Dear colleague,

A radical has unequal numbers of spin-up and spin-down electrons, so the two sets feel different exchange fields. If each set may choose its own spatial orbitals, making the energy stationary leads to two coupled matrix eigenvalue problems, the Pople–Nesbet equations. Below I derive them and then solve them for a model of the planar methyl radical.

## Premises and conventions

1. The nuclei are fixed, and the Hamiltonian is spin-free. In atomic units it is
$$\hat H=\sum_i \hat h(i)+\sum_{i<j}\frac{1}{r_{ij}}+V_{nn},$$
where $\hat h$ holds the kinetic energy and the nuclear attraction, and $V_{nn}$ is the nuclear repulsion.
2. The state is one Slater determinant with $N_\alpha$ orbitals $\psi_i^\alpha$ of spin $\alpha$ and $N_\beta$ orbitals $\psi_i^\beta$ of spin $\beta$. Orbitals of the same spin are orthonormal. Spin orbitals of opposite spin are orthogonal through their spin factors, so no condition links the spatial sets $\psi^\alpha$ and $\psi^\beta$.
3. The orbitals are expanded in $M$ linearly independent functions $\chi_\mu$, with $M\ge N_\alpha,N_\beta$:
$$\psi_i^\tau=\sum_\mu \chi_\mu O^\tau_{\mu i},\qquad \tau=\alpha,\beta .$$

The $M\times N_\tau$ matrix $\mathbf O^\tau$ holds the occupied orbitals. The overlap matrix $\mathbf S$, with $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$, is Hermitian and positive definite, and orthonormality reads $\mathbf O^{\tau\dagger}\mathbf S\mathbf O^\tau=\mathbf 1$. The density matrices are
$$\mathbf P^\tau=\mathbf O^\tau\mathbf O^{\tau\dagger},\qquad \mathbf P=\mathbf P^\alpha+\mathbf P^\beta .$$

For the repulsion integrals I use the charge-cloud order,
$$(\mu\nu|\kappa\lambda)=\iint \chi_\mu^*(1)\chi_\nu(1)\frac{1}{r_{12}}\chi_\kappa^*(2)\chi_\lambda(2)\,d1\,d2 ,$$
and define two linear maps of a matrix $\mathbf A$:
$$J[\mathbf A]_{\mu\nu}=\sum_{\kappa\lambda}(\mu\nu|\kappa\lambda)A_{\lambda\kappa},\qquad K[\mathbf A]_{\mu\nu}=\sum_{\kappa\lambda}(\mu\lambda|\kappa\nu)A_{\lambda\kappa}.$$

## Step 1: the energy as a function of two densities

For a determinant of orthonormal spin orbitals, the Slater–Condon rules give the one-electron sum plus half the sum over pairs of Coulomb minus exchange integrals. Integration over spin leaves every Coulomb integral in place and removes the exchange integrals between opposite spins:
$$E=\sum_{\tau}\sum_i\langle\psi_i^\tau|\hat h|\psi_i^\tau\rangle+\frac12\sum_{\tau\tau'}\sum_{ij}(i^\tau i^\tau|j^{\tau'}j^{\tau'})-\frac12\sum_\tau\sum_{ij}(i^\tau j^\tau|j^\tau i^\tau)+V_{nn}.$$

Now insert the expansion. The one-electron term contains $\sum_i O^{\tau *}_{\mu i}O^\tau_{\nu i}=P^\tau_{\nu\mu}$, so it becomes $\mathrm{Tr}(\mathbf P\mathbf h)$. The same replacement, made once for $i$ and once for $j$, gives
$$E=\mathrm{Tr}(\mathbf P\mathbf h)+\frac12\mathrm{Tr}(\mathbf P\,J[\mathbf P])-\frac12\sum_\tau\mathrm{Tr}(\mathbf P^\tau K[\mathbf P^\tau])+V_{nn}.$$

## Step 2: the first-order change of the energy

Interchanging the two electrons shows that $(\mu\nu|\kappa\lambda)=(\kappa\lambda|\mu\nu)$. After a relabelling of the summation indices this means
$$\mathrm{Tr}(\mathbf A J[\mathbf B])=\mathrm{Tr}(\mathbf B J[\mathbf A]),\qquad \mathrm{Tr}(\mathbf A K[\mathbf B])=\mathrm{Tr}(\mathbf B K[\mathbf A]).$$

Each quadratic term therefore contributes two equal first-order pieces, which cancel its factor $\tfrac12$:
$$\delta E=\mathrm{Tr}(\delta\mathbf P\,\mathbf h)+\mathrm{Tr}(\delta\mathbf P\,J[\mathbf P])-\sum_\tau\mathrm{Tr}(\delta\mathbf P^\tau K[\mathbf P^\tau]).$$
Since $\delta\mathbf P=\delta\mathbf P^\alpha+\delta\mathbf P^\beta$, the terms collect as
$$\delta E=\sum_\tau\mathrm{Tr}(\delta\mathbf P^\tau\,\mathbf F^\tau),\qquad \mathbf F^\tau=\mathbf h+J[\mathbf P^\alpha+\mathbf P^\beta]-K[\mathbf P^\tau].$$

Complex conjugation gives $(\mu\nu|\kappa\lambda)^*=(\nu\mu|\lambda\kappa)$. With this and the electron interchange, $J$ and $K$ turn Hermitian matrices into Hermitian matrices. Both Fock matrices $\mathbf F^\tau$ are thus Hermitian.

## Step 3: stationarity under the orthonormality conditions

Attach a Hermitian matrix of Lagrange multipliers $\boldsymbol\Lambda^\tau$ to each set of conditions:
$$\mathcal L=E-\sum_\tau\mathrm{Tr}\left[\boldsymbol\Lambda^\tau(\mathbf O^{\tau\dagger}\mathbf S\mathbf O^\tau-\mathbf 1)\right].$$
The multipliers exist because the conditions are independent: for any Hermitian $\mathbf X$, the change $\delta\mathbf O^\tau=\tfrac12\mathbf O^\tau\mathbf X$ alters $\mathbf O^{\tau\dagger}\mathbf S\mathbf O^\tau$ by $\mathbf X$ to first order.

From $\delta\mathbf P^\tau=\delta\mathbf O^\tau\mathbf O^{\tau\dagger}+\mathbf O^\tau\delta\mathbf O^{\tau\dagger}$ and the Hermiticity of $\mathbf F^\tau$, $\mathbf S$ and $\boldsymbol\Lambda^\tau$,
$$\delta\mathcal L=2\,\mathrm{Re}\sum_\tau\mathrm{Tr}\left[\delta\mathbf O^{\tau\dagger}(\mathbf F^\tau\mathbf O^\tau-\mathbf S\mathbf O^\tau\boldsymbol\Lambda^\tau)\right].$$
This must vanish for every $\delta\mathbf O^\tau$. Replacing $\delta\mathbf O^\tau$ by $i\,\delta\mathbf O^\tau$ turns the real part into the imaginary part, so the whole trace vanishes. As the elements of $\delta\mathbf O^\tau$ are arbitrary,
$$\mathbf F^\tau\mathbf O^\tau=\mathbf S\mathbf O^\tau\boldsymbol\Lambda^\tau .$$

## Step 4: the canonical form

Let the unitary matrix $\mathbf U^\tau$ diagonalise $\boldsymbol\Lambda^\tau$. The orbitals $\mathbf O^\tau\mathbf U^\tau$ are again orthonormal and give the same $\mathbf P^\tau$, because $\mathbf U^\tau\mathbf U^{\tau\dagger}=\mathbf 1$. The energy and both Fock matrices are unchanged. We may therefore take $\boldsymbol\Lambda^\tau$ diagonal, with the orbital energies on its diagonal.

The empty orbitals follow from the same matrix. Choose $M-N_\tau$ columns $\mathbf V^\tau$ with $\mathbf V^{\tau\dagger}\mathbf S\mathbf V^\tau=\mathbf 1$ and $\mathbf V^{\tau\dagger}\mathbf S\mathbf O^\tau=0$. Then
$$\mathbf V^{\tau\dagger}\mathbf F^\tau\mathbf O^\tau=\mathbf V^{\tau\dagger}\mathbf S\mathbf O^\tau\boldsymbol\Lambda^\tau=0 .$$
The Fock matrix does not couple occupied to empty orbitals, so a unitary rotation of $\mathbf V^\tau$ makes $\mathbf V^{\tau\dagger}\mathbf F^\tau\mathbf V^\tau$ diagonal. Put both blocks side by side in the square matrix $\mathbf C^\tau=(\mathbf O^\tau,\mathbf V^\tau)$. It satisfies $\mathbf C^{\tau\dagger}\mathbf S\mathbf C^\tau=\mathbf 1$ and $\mathbf C^{\tau\dagger}\mathbf F^\tau\mathbf C^\tau=\boldsymbol\varepsilon^\tau$ with $\boldsymbol\varepsilon^\tau$ diagonal. The first relation says that $\mathbf C^{\tau\dagger}$ is the inverse of $\mathbf S\mathbf C^\tau$. Multiplying the second from the left by $\mathbf S\mathbf C^\tau$ yields the **Pople–Nesbet equations**:
$$\mathbf F^\alpha\mathbf C^\alpha=\mathbf S\mathbf C^\alpha\boldsymbol\varepsilon^\alpha,\qquad \mathbf F^\beta\mathbf C^\beta=\mathbf S\mathbf C^\beta\boldsymbol\varepsilon^\beta .$$

They are coupled because $J[\mathbf P^\alpha+\mathbf P^\beta]$ stands in both Fock matrices. Conversely, suppose the occupied columns of a solution rebuild the densities from which $\mathbf F^\alpha$ and $\mathbf F^\beta$ were formed. Then $\delta\mathcal L=0$ holds with $\boldsymbol\Lambda^\tau$ equal to the occupied block of $\boldsymbol\varepsilon^\tau$, and the determinant is stationary.

## Step 5: the energy from the Fock matrices

The definition of $\mathbf F^\tau$ gives
$$\sum_\tau\mathrm{Tr}(\mathbf P^\tau\mathbf F^\tau)=\mathrm{Tr}(\mathbf P\mathbf h)+\mathrm{Tr}(\mathbf P J[\mathbf P])-\sum_\tau\mathrm{Tr}(\mathbf P^\tau K[\mathbf P^\tau]).$$
Add $\mathrm{Tr}(\mathbf P\mathbf h)$, halve the sum and compare with Step 1:
$$E=\frac12\mathrm{Tr}\left[(\mathbf P^\alpha+\mathbf P^\beta)\mathbf h+\mathbf P^\alpha\mathbf F^\alpha+\mathbf P^\beta\mathbf F^\beta\right]+V_{nn}.$$

## A model of planar CH$_3$

**The model.** Take seven valence electrons, $N_\alpha=4$ and $N_\beta=3$, in seven real orthonormal functions, so $\mathbf S=\mathbf 1$. They are the carbon function $p$ perpendicular to the plane, three in-plane carbon hybrids $c_k$, and one function $s_k$ on each hydrogen, with $k=1,2,3$. The carbon 1s pair belongs to the core, and its constant energy is counted in $V_{nn}$.

All parameters are assumed:

- The bond coupling is $h_{c_ks_k}=-t$ with $t=$ 8 eV.
- Each function has the self-repulsion $(ii|ii)=U=$ 10 eV.
- Two different carbon functions have the exchange integral $(ij|ij)=g=$ 1 eV and the Coulomb integral $(ii|jj)=W=U-2g$.
- The diagonal elements of $\mathbf h$ are $-(U/2+3W-3g/2)$ for each carbon function and $-U/2$ for each $s_k$.
- All other elements of $\mathbf h$ and all other repulsion integrals are zero, apart from those equal to the listed ones by permutation of real functions.

**Trial densities.** Let one number $x$ describe how far the two spins separate along each bond, and set $q=\sqrt{1/4-x^2}$. The nonzero elements are

| Element | $\mathbf P^\alpha$ | $\mathbf P^\beta$ |
|---|---|---|
| $pp$ | $1$ | $0$ |
| $c_kc_k$ | $1/2+x$ | $1/2-x$ |
| $s_ks_k$ | $1/2-x$ | $1/2+x$ |
| $c_ks_k$ | $q$ | $q$ |

Each bond block is the density of one normalised orbital, and each function carries one electron in total.

**Fock matrices.** Between two different carbon functions, every term of $J$ and $K$ multiplies a density element that is zero, so $\mathbf F^\tau$ has no such element. Between $c_k$ and $s_k$ there remains $-t$. On the diagonal, a function repels the opposite-spin population with $U$. A carbon function also feels $W$ times the total population and $-g$ times the like-spin population of the other three. For spin $\alpha$ this gives
$$F^\alpha_{cc}=-\frac g2-(U+2g)x,\qquad F^\alpha_{ss}=Ux,\qquad F^\alpha_{pp}=-\frac U2-3gx,$$
and for spin $\beta$ the same three elements with opposite sign.

**Self-consistency.** Define $D=g/4+(U+g)x$ and $R=\sqrt{D^2+t^2}$. The $\alpha$ bond block is
$$-\left(\frac g4+gx\right)\mathbf 1-\begin{pmatrix}D&t\\t&-D\end{pmatrix}.$$
The last matrix has eigenvalues $\pm R$, so the lower orbital of the block has $P^\alpha_{cc}=\tfrac12+D/(2R)$ and $P^\alpha_{cs}=t/(2R)$. The $\beta$ block has $D$ and the constant shift reversed in sign, so $P^\beta_{cc}=\tfrac12-D/(2R)$. Both spins reproduce the trial densities under one condition:
$$x=\frac{D}{2R}=\frac{g/4+(U+g)x}{2\sqrt{[g/4+(U+g)x]^2+t^2}} .$$
The slope of the right side is $(U+g)t^2/(2R^3)\le(U+g)/(2t)$, which is below 1 for these parameters. The condition thus has a single root. It is positive, because the right side is positive at $x=0$. The root is $x=$ 0.04923.

**Orbital energies.** In eV, the levels are

| Orbital | Spin $\alpha$ | Spin $\beta$ |
|---|---|---|
| bond, threefold | -8.338 | -7.740 |
| $p$ | -5.148 | 5.148 |
| antibond, threefold | 7.740 | 8.338 |

The occupied orbitals are the three bonds and $p$ for spin $\alpha$, and the three bonds for spin $\beta$. In each column they lie below the empty ones.

**Energy.** The trace formula of Step 5 gives $E-V_{nn}=$ -113.074 eV. To see what the separate orbitals gain, insert the trial densities into the energy of Step 1. Bond coupling contributes $-12tq$. The $x$-dependent part of the self-repulsion is $-6Ux^2$, and that of the exchange is $-3gx-6gx^2$. Hence
$$E(x)-E(0)=12t\left(\frac12-q\right)-3gx-6(U+g)x^2 .$$
Setting its derivative to zero gives $tx/q=D$, which is the self-consistency condition again. At $x=0$ both spins share the same bond orbitals. Relative to that determinant the energy changes by -0.0744 eV, so the separation lowers it.

The plot below shows $E(x)-E(0)$ for $t=$ 8 eV and $U=$ 10 eV, once with $g=$ 1 eV and once with $g=0$. Without the exchange integral between carbon functions the minimum lies at $x=0$. With it the minimum moves to the self-consistent root, $x=$ 0.04923, marked by the vertical line.

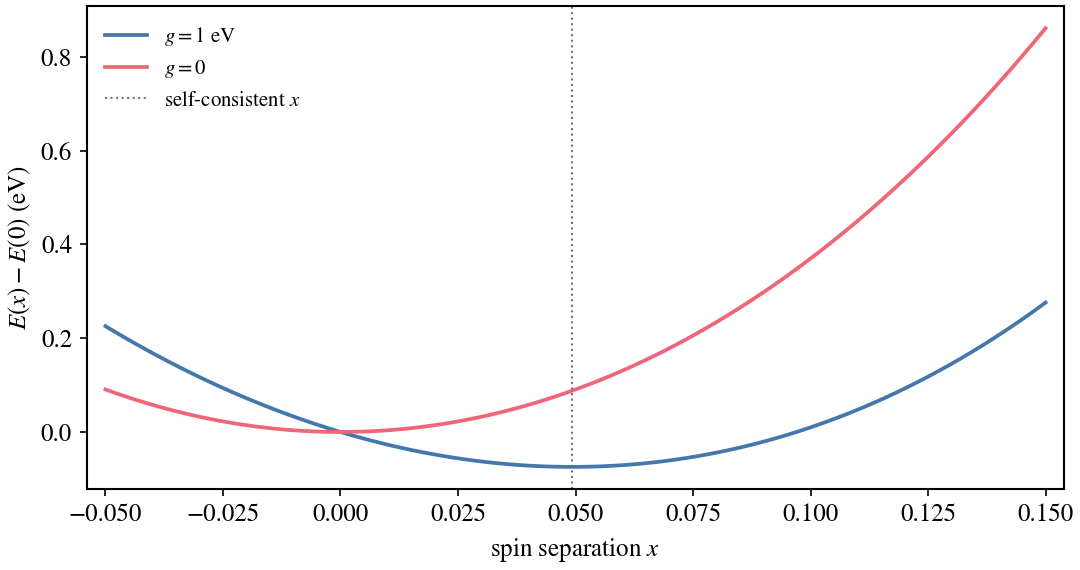

**Spin populations.** The diagonal of $\mathbf P^\alpha-\mathbf P^\beta$ is $1$ on $p$, $2x=$ 0.0985 on each carbon hybrid and $-2x=$ −0.0985 on each hydrogen. The sum is $1$, as $N_\alpha-N_\beta$ requires. In this model the unpaired electron sits in $p$, which has no amplitude in the molecular plane. Its exchange with the $\alpha$ bond electrons draws them towards carbon and leaves an excess of $\beta$ spin on the hydrogens.